# Retarded force between two atoms

We calculated the attraction energy $U(R)$ of two model atoms, each with one electronic transition, at zero temperature, including the travel time of light. The London law, $U=-C_6/R^6$, neglects this delay. The plotted ratio compares energies, but its slope also gives the force. Between the outer markers, $R$ grows tenfold while the ratio falls to about a third. The mean logarithmic slope is therefore $\log_{10}(1/3)\approx-0.48$, so near the middle marker $|U|$ falls roughly as $R^{-n}$ with $n\approx6.48$.

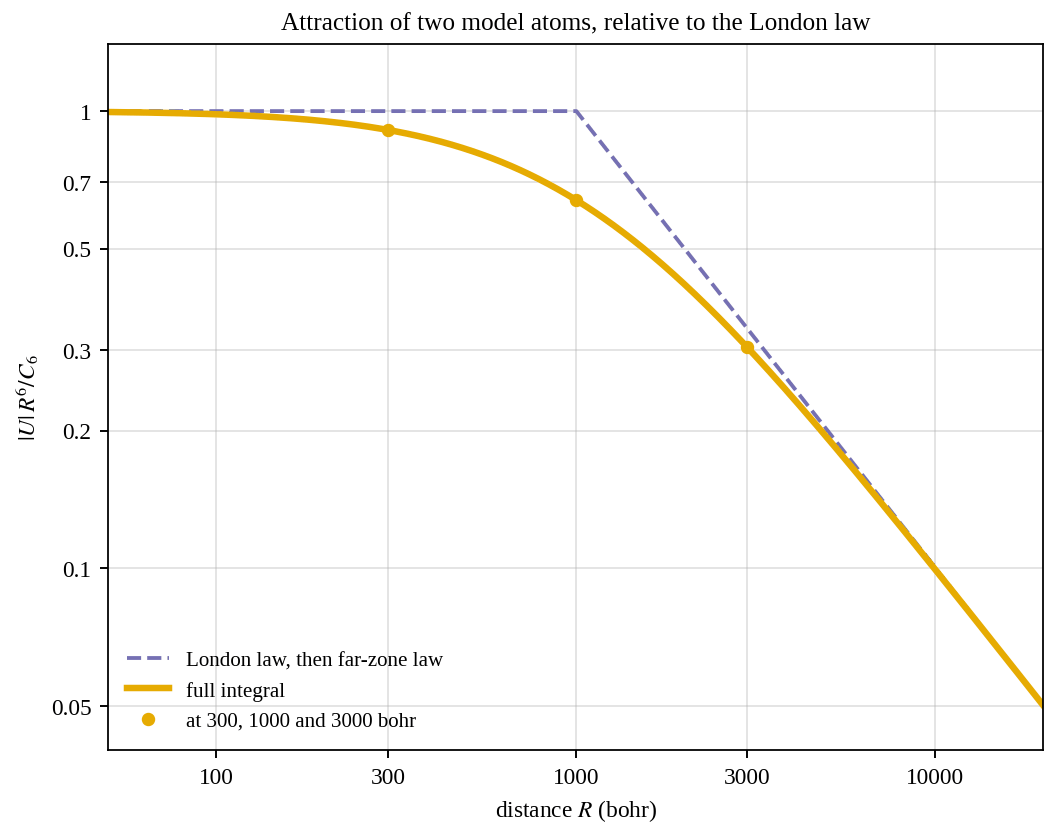

**Figure 1.** Attraction energy relative to the London law, on logarithmic axes. Solid: full integral over frequency. Dashed: London law, then the far-zone law, $|U|\propto R^{-7}$. Markers: full integral at 300, 1000 and 3000 bohr.

The force has magnitude $n|U|/R$, against $6C_6/R^7$ in the London law. Relative to London, the force is thus the plotted height times $n/6\approx1.08$. Applied to the middle marker, this gives about 0.7. Delay therefore takes a smaller fraction from the force than from the energy: it lowers $|U|$ but makes its fall with distance steeper.